# Hydrogen atoms pairing on the wall of a deep via

**Student:** H atoms enter a round, metal-lined via and recombine on the wall. A loss on the wall gives exponential decay with depth. What is left to derive?

**Lecturer:** Exponential decay needs a loss probability that is the same at every depth. Pairing takes two atoms, and on a sparsely covered wall where most adsorbed atoms desorb singly, this makes the loss probability proportional to the density. I will show that the density then follows

$$\frac{n(z)}{n(0)}=\frac{1}{(1+z/L)^2},\qquad L=w\sqrt{\frac{2}{s_0}} .$$

Here $z$ is the depth below the mouth, $w$ is the **diameter** of the hole, and $n(0)$ is the density just inside the mouth. The loss probability $s$ is the number of atoms lost per atom striking the wall, and $s_0$ is its value at the mouth.

**Student:** State your premises first.

**Lecturer:** There are five.

1. The state is steady, and the wall and the atoms share one temperature, so the mean speed $\bar v$ is the same everywhere.
2. Atoms fly from wall to wall without gas collisions and leave the wall with a cosine distribution.
3. Atoms are lost on the wall alone, and the H₂ formed does not split again.
4. The loss probability is small, $s\ll1$, and $n$ changes little over one diameter, so the flux is taken to first order in the gradient.
5. The hole continues without end below the mouth. We will return to a via with a bottom.

## Why the loss probability follows the density

**Student:** Why should $s$ be proportional to $n$?

**Lecturer:** Take a sparsely covered wall with $\sigma$ adsorbed atoms per area. The impact flux is $\Gamma=n\bar v/4$, and a fraction $S$ sticks. Adsorbed atoms leave singly at the rate $k_d\sigma$ per area. Pairing events occur at the rate $k_2\sigma^2$ per area and remove two atoms each. The steady balance is

$$S\Gamma=k_d\sigma+2k_2\sigma^2 .$$

Let single desorption dominate, $2k_2\sigma\ll k_d$. Then $\sigma= S\Gamma/k_d$ to leading order, and the loss per impact is

$$s=\frac{2k_2\sigma^2}{\Gamma}=\frac{2k_2S^2}{k_d^2}\,\Gamma .$$

Since $\Gamma\propto n$, we have $s=\beta n$ with a constant $\beta$. Equivalently, $s=s_0\,n/n(0)$, with $s_0=\beta n(0)$.

**Student:** And if pairing dominates instead?

**Lecturer:** Then $2k_2\sigma^2= S\Gamma$ to leading order, so $s=S$, a constant. That is the case with exponential decay. The algebraic law belongs to the desorption-dominated wall.

## The flux along the hole

**Student:** You will now quote a Knudsen diffusion coefficient. Does it contain the radius or the diameter? That would change $L$.

**Lecturer:** So we derive it. Near a chosen cross-section at $z=0$, write $n(z)=n_c+gz$. Because $s\ll1$, the flux leaving the wall equals the impact flux $n\bar v/4$ to leading order. A cosine emitter with this flux sends $n\bar v/(4\pi)$ atoms per time, per solid angle and per area normal to the ray.

Consider a point in the cross-section and atoms moving at angle $\theta$ to the $z$ axis. Let $\rho$ be the distance from the point back to the wall, measured within the cross-section. These atoms left the wall at $z=-\rho\cot\theta$. The axial flux at the point is therefore

$$J=\frac{\bar v}{4\pi}\int_0^{2\pi}\!d\varphi\int_0^\pi\!(n_c-g\rho\cot\theta)\cos\theta\,\sin\theta\,d\theta .$$

The $n_c$ term integrates to zero. In the other term, $\cot\theta\cos\theta\sin\theta=\cos^2\theta$, whose integral is $\pi/2$. Thus

$$J=-\frac{\bar v g}{8}\int_0^{2\pi}\rho\,d\varphi .$$

**Student:** But $\rho$ depends on the point and on the direction.

**Lecturer:** We average over the cross-section. For a fixed direction, cut the circle into parallel chords at offset $y$ from the centre. A chord has length $c=2\sqrt{w^2/4-y^2}$, and integrating the distance to one end along it gives $c^2/2$. Hence

$$\langle\rho\rangle=\frac{4}{\pi w^2}\int_{-w/2}^{w/2}2\left(\frac{w^2}{4}-y^2\right)dy=\frac{4w}{3\pi}.$$

By symmetry every direction has this average, so the integral over $\varphi$ becomes $2\pi\langle\rho\rangle=8w/3$. The mean flux is

$$J=-D\,\frac{dn}{dz},\qquad D=\frac{\bar v w}{3}.$$

It is the diameter.

## The balance on a slice

**Lecturer:** Take a slice of thickness $dz$. Its cross-section is $\pi w^2/4$ and its wall area is $\pi w\,dz$. What diffuses in and does not diffuse out is lost on the wall:

$$-\frac{\pi w^2}{4}\frac{dJ}{dz}=\pi w\,s\,\frac{n\bar v}{4}.$$

Insert $J=-(\bar v w/3)\,dn/dz$ and cancel $\bar v$:

$$\frac{d^2n}{dz^2}=\frac{3s}{w^2}\,n .$$

With $u=n/n(0)$ and $s=s_0u$, this becomes

$$u''=k u^2,\qquad k=\frac{3s_0}{w^2},\qquad u(0)=1 .$$

**Student:** A second-order equation needs two conditions. You have one.

**Lecturer:** The second comes from the endless hole, where the density stays bounded and nonnegative. Since $u''\ge0$, the slope $u'$ never decreases. If it ever became positive, $u$ would grow without bound. So $u'\le0$, and $u$ falls towards some limit $u_\infty\ge0$. If $u_\infty$ were positive, $u''\ge ku_\infty^2$ would drive the slope upward without bound, a contradiction. Hence $u\to0$. The slope also has a limit, and that limit must be zero, because a negative one would carry $u$ below zero.

Now multiply the equation by $u'$ and integrate:

$$\frac{(u')^2}{2}=\frac{k u^3}{3}+C .$$

Far down, $u$ and $u'$ vanish, so $C=0$. With $u'\le0$,

$$u'=-\sqrt{\frac{2k}{3}}\;u^{3/2}.$$

Use this to differentiate $u^{-1/2}$:

$$\frac{d}{dz}u^{-1/2}=-\frac12u^{-3/2}u'=\sqrt{\frac{k}{6}} .$$

The right side is constant, and $u(0)=1$, so

$$u^{-1/2}=1+\frac zL,\qquad L=\sqrt{\frac6k}=w\sqrt{\frac2{s_0}} .$$

Squaring and inverting gives the stated law. At every finite depth $u^{-1/2}$ is finite, so $u$ stays positive and the division by $u^{3/2}$ was allowed.

**Student:** Can you check the factor without repeating the same steps?

**Lecturer:** Count atoms. The number entering per time is $(\pi w^2/4)D\,[2n(0)/L]$, which equals $\pi w^3\bar v n(0)/(6L)$. The number lost on the whole wall is

$$\pi w\,\frac{s_0n(0)\bar v}{4}\int_0^\infty\frac{dz}{(1+z/L)^4}=\frac{\pi w s_0n(0)\bar v L}{12}.$$

Equating the two gives $L^2=2w^2/s_0$, as before.

## What changes compared with exponential decay

**Student:** Suppose I keep $s=s_0$ at all depths. How different is it?

**Lecturer:** Then $u''=ku$, and the bounded solution is

$$u_{\exp}=e^{-\sqrt{k}\,z}=e^{-\sqrt6\,z/L}.$$

For $z>0$, $2\ln(1+z/L)<2z/L<\sqrt6\,z/L$, so the algebraic profile lies above the exponential at every depth. Pairing weakens itself: fewer atoms mean a smaller loss probability for each.

The plot below shows both profiles in an endless hole on a logarithmic density scale, against depth in units of $L$, with the same $w$ and $s_0$ for both. The exponential is a straight line, while the pairing curve flattens with depth, so the ratio of the two densities keeps growing.

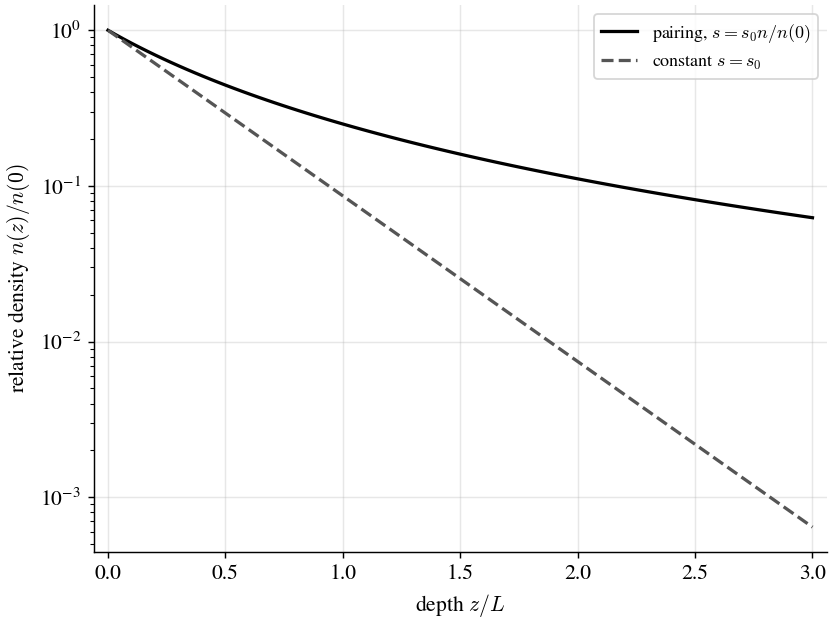

**Student:** Then I can raise the density deep down by supplying more atoms at the mouth.

**Lecturer:** Less than you expect. Put $s_0=\beta n(0)$ into $L$. For $z\gg L$,

$$n(z)\to n(0)\frac{L^2}{z^2}=\frac{2w^2}{\beta z^2}.$$

The mouth density has dropped out. A larger supply also raises the loss near the mouth, and in this limit the two effects cancel.

**Student:** When does the small-gradient premise hold?

**Lecturer:** The relative slope is $-u'/u=2/(L+z)$, which is largest at the mouth. The relative change over one diameter there is $2w/L=\sqrt{2s_0}$. So the premise requires $\sqrt{2s_0}\ll1$.

## A via with a bottom

**Student:** My via ends. Your hole does not.

**Lecturer:** The same profile holds down to a bottom at $z_b$ if the bottom removes the flux that the missing part of the hole would have taken. Let $s_b\ll1$ be the loss probability on the bottom. The condition is

$$-D\,n'(z_b)=s_b\,\frac{\bar v}{4}\,n(z_b).$$

With $-n'/n=2/(L+z_b)$ and $D=\bar v w/3$,

$$s_b=\frac{8w}{3(L+z_b)} .$$

**Student:** Could another profile satisfy the same conditions?

**Lecturer:** No. Let $f$ be the difference of two nonnegative solutions $u_1$ and $u_2$. Then $f''=k(u_1+u_2)f$, $f(0)=0$, and $f'(z_b)=-\kappa f(z_b)$ with $\kappa=2/(L+z_b)>0$. Multiply by $f$ and integrate by parts:

$$-\kappa f(z_b)^2-\int_0^{z_b}(f')^2dz=\int_0^{z_b}k(u_1+u_2)f^2dz .$$

The left side is not positive and the right side is not negative. Both vanish, so $f'=0$ throughout, and $f(0)=0$ gives $f=0$.

## Numbers for a model via

**Student:** Put numbers in.

**Lecturer:** Take a model metal-lined via with diameter 100 nm and depth 3000 nm, at 400 K. The H-atom density just inside the mouth is 10¹⁴ cm⁻³, and the atomic mass is 1.008 amu. The assumed loss probability at the mouth is $s_0=$ 0.02. We also assume that single desorption dominates on the wall and that the five premises hold, with the matched bottom replacing the endless hole.

The decay length is $L=$ 1000 nm. For the profile to hold down to the bottom, the bottom must have $s_b=$ 0.0667, and we assign it that value. The results at the bottom are:

| Quantity at $z_b$ | Value |
|---|---|
| $n(z_b)/n(0)$, pairing law | 0.0625 |
| $e^{-\sqrt6\,z_b/L}$, constant $s=s_0$ in an endless hole | 6.44 × 10⁻⁴ |
| Ratio of the two | 97.1 |

The mean speed is $\bar v=\sqrt{8k_BT/(\pi m)}=$ 2900 m/s, where $m$ is the atomic mass. The flux of H atoms striking the bottom is then $n(z_b)\bar v/4=$ 4.53 × 10¹⁷ cm⁻² s⁻¹. These are results of the model, since they rest on the assumed $s_0$ and the matched bottom.